Reading the exchange hole of a hydrogen atom, rung by rung

PROBLEM

A hydrogen atom in a process plasma is modelled as isolated and non-relativistic, with a fixed point nucleus. Its one electron has spin up and occupies the 1s orbital

φ(r) = exp(−r/a₀) / √(πa₀³), with a₀ = 0.5292 Å.

Two points are given: A at r = 0.30 Å and B at r = 1.00 Å from the nucleus. The given separation is u = 0.10 Å.

(a) Derive the exchange hole, averaged over the directions of the separation, up to order u².
(b) Evaluate the u² coefficient at A and B.
(c) Evaluate the hole at the given u and compare it with the full spherical average.
(d) Determine which rungs of Jacob's ladder supply the ingredients.

Conventions. Jacob's ladder sorts density functionals by their local ingredients. The LDA rung has the spin density n. The GGA rung adds ∇n. The meta-GGA rung, as defined here, adds ∇²n and the kinetic quantity

τ = ½ Σ_i |∇φ_i|².

All quantities belong to one spin, and the spin index is dropped. Multiplying τ by ħ²/m_e gives an energy density; without that factor its unit is Å⁻⁵. The exchange hole is counted as negative.

SOLUTION

(a) The short-range formula

Take a single determinant with real occupied orbitals φ_i that are smooth at r, and let n(r) > 0. The exchange hole around an electron at r is

n_x(r, r+u) = −γ² / n(r), where γ = Σ_i φ_i(r) φ_i(r+u).

Step 1. Expand γ in the separation vector u. Since Σ_i φ_i ∇φ_i = ½∇n,

γ = n + ½ u·∇n + ½ Σ_ab u_a u_b Σ_i φ_i ∂_a∂_b φ_i + …

Step 2. Square it and keep terms up to second order:

γ² = n² + n u·∇n + ¼(u·∇n)² + n Σ_ab u_a u_b Σ_i φ_i ∂_a∂_b φ_i + …

Step 3. Average over directions. Odd powers of u vanish, and u_a u_b becomes u²/3 for a = b and zero otherwise:

⟨γ²⟩ = n² + u² |∇n|²/12 + (n u²/3) Σ_i φ_i ∇²φ_i + O(u⁴).

Step 4. Differentiating n = Σ_i φ_i² twice gives Σ_i φ_i ∇²φ_i = ½∇²n − 2τ. Insert this and divide by −n:

n_x(r,u) = −n + C u² + O(u⁴),

C = −(1/6) [∇²n − 4τ + |∇n|²/(2n)].

A positive C means that the hole becomes shallower as u grows from zero. A negative C means that it becomes deeper.

The last two terms in the bracket combine into −4(τ − τ_W), with τ_W = |∇n|²/(8n). Lagrange's identity gives

τ − τ_W = (1/(2n)) Σ_(i<j) |φ_i ∇φ_j − φ_j ∇φ_i|² ≥ 0.

With only one occupied orbital, the sum has no terms, so τ = τ_W and C = −∇²n/6.

(b) The hydrogen atom

For the 1s orbital at r > 0:

n = exp(−2r/a₀)/(πa₀³)
|∇n| = 2n/a₀
∇²n = (4n/a₀²)(1 − a₀/r)
τ = τ_W = n/(2a₀²)

The coefficient is therefore

C = −(2n/(3a₀²)) (1 − a₀/r).

It changes sign at r = a₀. The numbers are:

Point A, r = 0.30 Å
  n = 0.691 Å⁻³
  |∇n| = 2.61 Å⁻⁴
  ∇²n = −7.54 Å⁻⁵
  τ = 1.23 Å⁻⁵
  C = 1.26 Å⁻⁵

Point B, r = 1.00 Å
  n = 0.0491 Å⁻³
  |∇n| = 0.185 Å⁻⁴
  ∇²n = 0.330 Å⁻⁵
  τ = 0.0876 Å⁻⁵
  C = −0.0550 Å⁻⁵

Point A lies inside the Bohr radius, and its hole becomes shallower with u. Point B lies outside, and its hole becomes deeper.

(c) Check at finite separation

With one orbital, γ²/n(r) = n(r+u), so the hole is minus the electron's own density. Let s be the distance of the point r+u from the nucleus and w the cosine of the angle between r and u. Then s² = r² + u² + 2ruw and s ds = ru dw. The average over directions becomes

n_x(r,u) = −(1/(2ru)) ∫ s n(s) ds, from s = |r−u| to s = r+u.

For u < r, with x = r/a₀ and v = u/a₀, the integral gives

n_x(r,u) = −n(r) [(x + ½) sinh 2v − v cosh 2v] / (2xv).

Expanding the square bracket to order v³ gives 2xv + (4/3)(x − 1)v³. After division by 2xv this reproduces C from part (b).

At u = 0.10 Å:

Point A
  −n + C u² = −0.6787 Å⁻³
  full average = −0.6784 Å⁻³
  relative difference = 0.044 %

Point B
  −n + C u² = −0.04960 Å⁻³
  full average = −0.04960 Å⁻³
  relative difference = 0.0010 %

(d) What each rung supplies

LDA rung. The density n fixes the value −n at u = 0. To continue the hole to finite u, the LDA borrows it from a uniform electron gas of the same spin density. That gas fills all plane waves up to k_F = (6π²n)^(1/3), which gives τ_unif = (3/10) k_F² n. Its density has no gradient and no Laplacian, so the formula of part (a) yields

C_unif = (2/3) τ_unif = k_F² n/5.

At A this is 1.64 Å⁻⁵, against the hydrogen value of 1.26 Å⁻⁵. At B it is 0.0200 Å⁻⁵, against −0.0550 Å⁻⁵. At B the borrowed hole bends the wrong way.

The hydrogen coefficient falls through zero at r = a₀ while that of the uniform gas stays positive, so the two holes bend in opposite directions everywhere outside the Bohr radius. Plotted against r are C/n for the 1s orbital and C_unif/n for a uniform gas with the same local spin density; dividing by n leaves the signs unchanged.

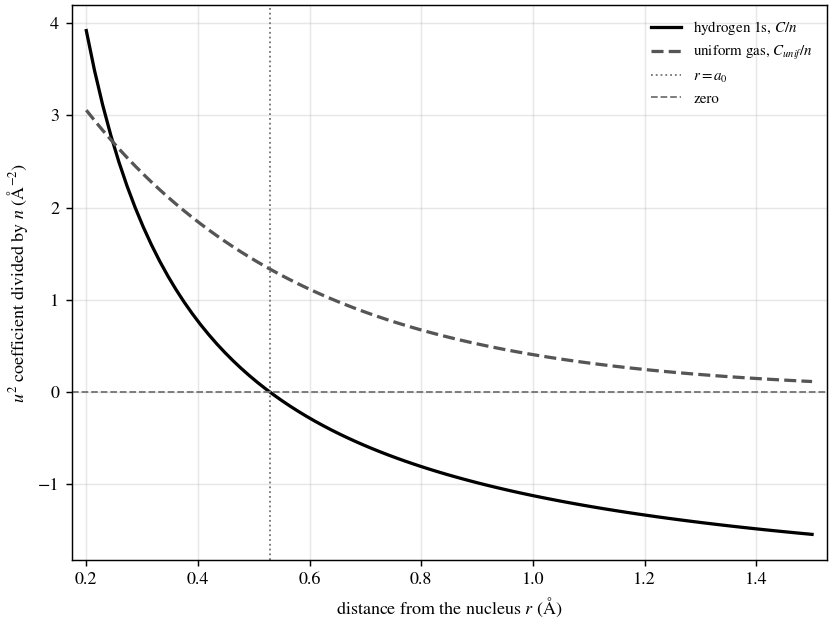

GGA rung. The gradient supplies the term |∇n|²/(2n), but n and ∇n together do not determine C. To see this, compare A with a point near which a single orbital varies as exp(−z/a₀), scaled to the same n. Its |∇n| is again 2n/a₀, but its Laplacian is 4n/a₀². Its coefficient is −2n/(3a₀²) = −1.65 Å⁻⁵, opposite in sign to the hydrogen value at A. Equal GGA ingredients thus belong to holes that bend in opposite directions.

Meta-GGA rung. The Laplacian separates these two cases. It does not replace τ: a single orbital that is constant near a point has τ = 0 and C = 0, while a uniform gas of the same n has C = C_unif > 0. Both have ∇n = 0 and ∇²n = 0. With n, ∇n, ∇²n and τ all available, every term of C is known.

RESULT

The hole of the 1s electron starts at −n(r) and has the u² coefficient −(2n/(3a₀²))(1 − a₀/r). This equals 1.26 Å⁻⁵ at A and −0.0550 Å⁻⁵ at B. The order u⁰ needs the LDA ingredient; for a general set of orbitals, the order u² needs the gradient from the GGA rung and both ∇²n and τ from the meta-GGA rung.